# How fast can a thermo-optic ring switch hop by one channel and back?

I am modelling a silicon ring switch with a heater on the ring. Heating lowers the resonance frequency. Each switching event has to move the resonance by one channel spacing, 100 GHz, or bring it back. The free spectral range is 800 GHz, and a channel counts as selected while the resonance lies within 2 GHz of it.

The driver can set the heater power at once to any value from zero to 40 mW. For the rest I use two assumed parameters: a thermal time constant of 4 µs and a steady resonance shift of 10 GHz per mW.

If I step the power to its new holding value, the ring creeps towards the new channel exponentially, in both directions. Can I push it faster by overdriving the heater? And what can I do on the way down, where the heater would have to *remove* heat?

---

## Answer

Overdrive shortens the heating. Starting from the unheated ring, full power $P_{\max}$ reaches the state held by $P_f$ after

$$t_\uparrow=\tau\ln\frac{P_{\max}}{P_{\max}-P_f}.$$

Cooling from heater-induced phase $\phi_i$ to $\phi_f$ takes at least

$$t_\downarrow=\tau\ln\frac{\phi_i}{\phi_f},$$

because heater power cannot be negative. You can still shorten the cooling by choosing where the two phases lie. The problems below build this up and end with your ring.

**Conventions.** $\theta$ is the ring's temperature rise above a constant ambient. $\phi$ is the part of the optical round-trip phase caused by the heater, taken at fixed optical frequency, so $\phi=0$ for the unheated ring. I take $\phi=a\theta$ with constant $a>0$, and let the resonance follow $\theta$ without delay.

### Problem 1: the phase under an arbitrary drive

*The heated ring is a single thermal node with heat capacity $C$, joined to ambient by a thermal conductance $G$. Find $\phi(t)$ for a heater power $P(t)$ and an initial phase $\phi_i$.*

**Solution.** The energy balance of the node is

$$C\dot\theta=P-G\theta .$$

Multiply by $a/G$ and define $\tau=C/G$ and $\kappa=a/G$:

$$\tau\dot\phi=\kappa P-\phi .$$

A constant power $P$ therefore holds the phase $\kappa P$. To solve for a general drive, multiply by $e^{t/\tau}/\tau$ and collect the terms in $\phi$:

$$\frac{d}{dt}\left(\phi\,e^{t/\tau}\right)=\frac{\kappa}{\tau}P(t)\,e^{t/\tau}.$$

Integration from $0$ to $t$ gives

$$\phi(t)=\phi_i e^{-t/\tau}+\frac{\kappa}{\tau}\int_0^t e^{-(t-t')/\tau}P(t')\,dt' .$$

For constant $P$ the integral is elementary, and

$$\phi(t)=\kappa P+(\phi_i-\kappa P)\,e^{-t/\tau}.$$

### Problem 2: the overdrive pulse

*The ring rests at the phase held by $P_i$. At $t=0$ the power jumps to $P_{\max}$. When does the phase reach the value held by $P_f$, where $P_i<P_f<P_{\max}$, and what must the driver do then?*

**Solution.** Insert $\phi_i=\kappa P_i$ and $P=P_{\max}$ in the constant-power solution, and set the result equal to $\kappa P_f$. The factor $\kappa$ cancels:

$$P_{\max}-(P_{\max}-P_i)\,e^{-t/\tau}=P_f .$$

Hence

$$t_\uparrow=\tau\ln\frac{P_{\max}-P_i}{P_{\max}-P_f}.$$

For a start from the unheated ring, $P_i=0$, this is the first formula of the summary.

At $t_\uparrow$ the driver drops the power to $P_f$. Since $\phi=\kappa P_f$ at that instant, the equation of motion gives $\dot\phi=0$, and the phase stays put. A single node has one state variable, so no slower remainder is left to settle. The temperature rises monotonically to its final value and does not overshoot, although the power does.

A plain step from $P_i$ to $P_f$ behaves differently. Its remaining error is $\kappa(P_f-P_i)e^{-t/\tau}$, which is nonzero at every finite time.

With $P_i=0$ and $P_{\max}\gg P_f$, expanding the logarithm gives $t_\uparrow\simeq\tau P_f/P_{\max}$ to leading order. Within this model, heating can be made as short as desired by raising the available power.

### Problem 3: can a cleverer waveform do better?

*The driver may use any waveform with $0\le P(t)\le P_{\max}$. Find the shortest possible times for heating and for cooling between two given phases.*

**Solution.** Write $\Phi=\kappa P_{\max}$ for the phase that full power would hold.

*Heating, $\phi_i<\phi_f<\Phi$.* Consider the distance to $\Phi$. With the equation of motion,

$$\frac{d}{dt}\left[(\Phi-\phi)\,e^{t/\tau}\right]=\frac{\Phi-\kappa P}{\tau}\,e^{t/\tau}\ge 0 .$$

The bracket cannot fall below its initial value, so $\Phi-\phi(t)\ge(\Phi-\phi_i)e^{-t/\tau}$. At the moment when $\phi(t)=\phi_f$ this reads

$$t\ge\tau\ln\frac{\Phi-\phi_i}{\Phi-\phi_f}.$$

The full-power pulse of Problem 2 attains the bound, so no permitted waveform is faster.

*Cooling, $\phi_i>\phi_f>0$.* Problem 1 gave

$$\frac{d}{dt}\left(\phi\,e^{t/\tau}\right)=\frac{\kappa P}{\tau}\,e^{t/\tau}\ge0 ,$$

and therefore $\phi(t)\ge\phi_i e^{-t/\tau}$. Arrival at $\phi_f$ requires

$$t\ge\tau\ln\frac{\phi_i}{\phi_f}.$$

Equality holds for $P=0$ during the whole descent. The driver then restores the holding power $\phi_f/\kappa$ at the moment of arrival.

The two bounds have the same form. In each, the logarithm contains the initial and final distances from the phase towards which the ring is driven. That phase is $\Phi$ for heating and $0$ for cooling. More heater power moves $\Phi$ away, but it leaves the zero where it is. As $\phi_f\to0$ the cooling time diverges.

### Problem 4: one channel spacing, with one channel at zero power

*Over the tuning range, let the round-trip phase be linear in optical frequency $\nu$ and in temperature. Express a channel spacing $\Delta\nu$ as a phase. Then find the switching times if the unheated ring sits exactly on one channel and a resonance error of $\delta\nu<\Delta\nu$ is tolerated.*

**Solution.** Let $F$ be the free spectral range and $\nu_0$ a resonance of the unheated ring, of order $m$. The linear round-trip phase is

$$2\pi m+\frac{2\pi(\nu-\nu_0)}{F}+\phi ,$$

which grows by $2\pi$ when $\nu$ grows by $F$, as the definition of $F$ demands. The resonance of order $m$ stays where this phase equals $2\pi m$:

$$\nu=\nu_0-\frac{F\phi}{2\pi}.$$

A shift by one channel thus needs the phase $D=2\pi\Delta\nu/F$, and the tolerance corresponds to $d=2\pi\delta\nu/F$.

For heating, the overdrive pulse takes $\tau\ln[\Phi/(\Phi-D)]$ and arrives exactly on the channel.

For the return, the target is $\phi=0$, which cannot be reached in finite time. The ring is back on its channel once $\phi\le d$. The cooling bound with $\phi_i=D$ and $\phi_f=d$ gives

$$t_{\text{back}}=\tau\ln\frac{D}{d}=\tau\ln\frac{\Delta\nu}{\delta\nu}.$$

A plain heating step has the remaining error $De^{-t/\tau}$ and needs this same time to enter the tolerance band. Overdrive removes the wait on the way up and leaves it on the way down.

### Problem 5: keep the ring warm on both channels

*Now let the two channels correspond to the phases $b$ and $b+D$, with $0<b<\Phi-D$. Which bias $b$ makes the slower of the two transitions as short as possible?*

**Solution.** By Problem 3 the shortest times are

$$t_\uparrow=\tau\ln\frac{\Phi-b}{\Phi-b-D},\qquad t_\downarrow=\tau\ln\frac{b+D}{b}.$$

Their derivatives have opposite signs:

$$\frac{dt_\uparrow}{db}=\tau\left[\frac1{\Phi-b-D}-\frac1{\Phi-b}\right]>0,\qquad \frac{dt_\downarrow}{db}=\tau\left[\frac1{b+D}-\frac1b\right]<0 .$$

Away from the crossing, moving $b$ towards it shortens the slower transition. The optimum is therefore the bias at which both times agree. Equating the arguments of the logarithms and subtracting 1 from each side leaves

$$\frac{D}{\Phi-b-D}=\frac{D}{b}\quad\Rightarrow\quad b=\frac{\Phi-D}{2}.$$

The common switching time is

$$t_*=\tau\ln\frac{\Phi+D}{\Phi-D}.$$

The two working phases now lie symmetrically between zero and $\Phi$. Cooling has become a mirror image of heating.

### Problem 6: how well must the pulse be timed?

*At the bias of Problem 5, the driver changes to the holding power a time $\varepsilon$ too early or too late. How large may $\varepsilon$ be if the phase error must not exceed $d<b$?*

**Solution.** At the correct arrival time, the distance to the phase being approached is $b$ in both directions. For cooling this is the final phase itself. For heating it is $\Phi-b-D$, which equals $b$ at the optimum.

That distance shrinks as $e^{-t/\tau}$ during the pulse. Stopping early leaves an error $b(e^{\varepsilon/\tau}-1)$, and stopping late produces an error $b(1-e^{-\varepsilon/\tau})$. For equal $\varepsilon>0$ the early error is larger, since their difference is $b(e^{\varepsilon/\tau}+e^{-\varepsilon/\tau}-2)>0$. The early case sets the limit:

$$\varepsilon\le\tau\ln\left(1+\frac db\right).$$

Under the holding power the error then decays with time constant $\tau$, so the resonance stays inside the band.

### Problem 7: your ring

*Apply the results to the ring switch in the question.*

**Solution.** One channel spacing is a round-trip phase of 0.785 rad. All switching times contain ratios of phases, so the corresponding frequency shifts can be used directly. Full power would hold a shift of 400 GHz, and one channel spacing costs 10 mW.

**One channel at zero power.** The overdrive pulse lasts

$$t_\uparrow=\tau\ln\frac{P_{\max}}{P_{\max}-P_f},$$

which is 1.15 µs. A plain step would need 15.6 µs to come within tolerance. The return takes at least 15.6 µs, whatever the waveform.

**Both channels warm.** The best bias shift is half the difference between the full-power shift and the channel spacing, 150 GHz. The unheated resonance must therefore be designed to lie that far above the higher-frequency channel. Both transitions then take 2.04 µs.

How does the choice of bias shift affect the slower of the two transitions? The plot shows the shortest heating and cooling times between channel centres, for a channel spacing of 100 GHz, a full-power shift of 400 GHz and a thermal time constant of 4 µs. Below the crossing at 150 GHz cooling is the slower transition, above it heating is, and the slower time rises steeply towards either end of the range.

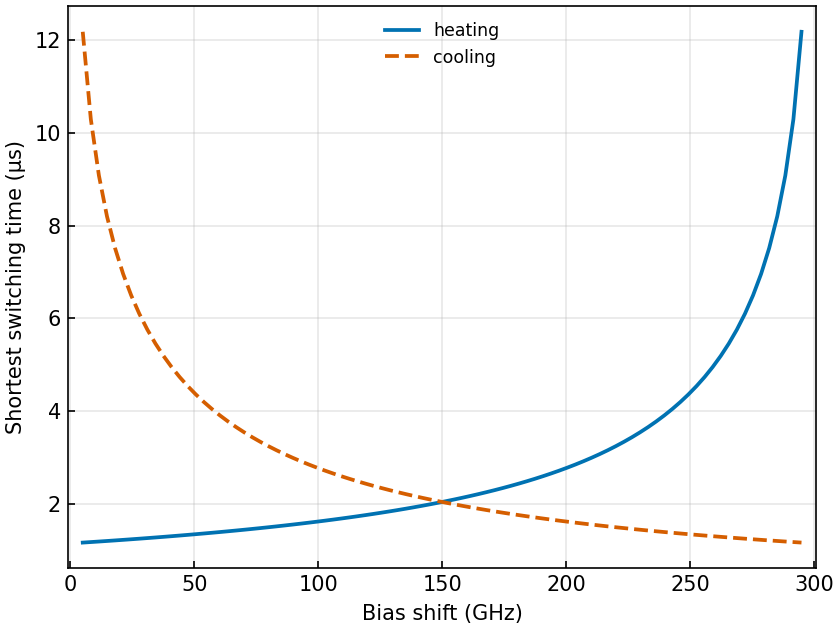

| Design | Holding powers (mW) | Heating (µs) | Cooling (µs) |
|---|---|---|---|
| One channel at zero power | 0 and 10 | 1.15 | 15.6 |
| Both channels warm | 15 and 25 | 2.04 | 2.04 |

The warm design makes heating slower, but it shortens the slower transition by a factor of 7.66. This comparison even favours the first design, whose return ends at the edge of the tolerance band, while the warm design arrives at the channel centre. The price is an extra holding power of 15 mW on either channel.

The sequence for the warm design is:

1. **To the lower-frequency channel:** apply 40 mW for 2.04 µs, then hold 25 mW.
2. **Back to the higher-frequency channel:** switch the heater off for 2.04 µs, then hold 15 mW.

Each pulse must end within 53.0 ns of its nominal time to land inside the tolerance band.

These times belong to the single-node model with your assumed time constant and tuning coefficient. Within it, no waveform between zero and 40 mW and no choice of bias can bring the slower of the two centre-to-centre transitions below 2.04 µs.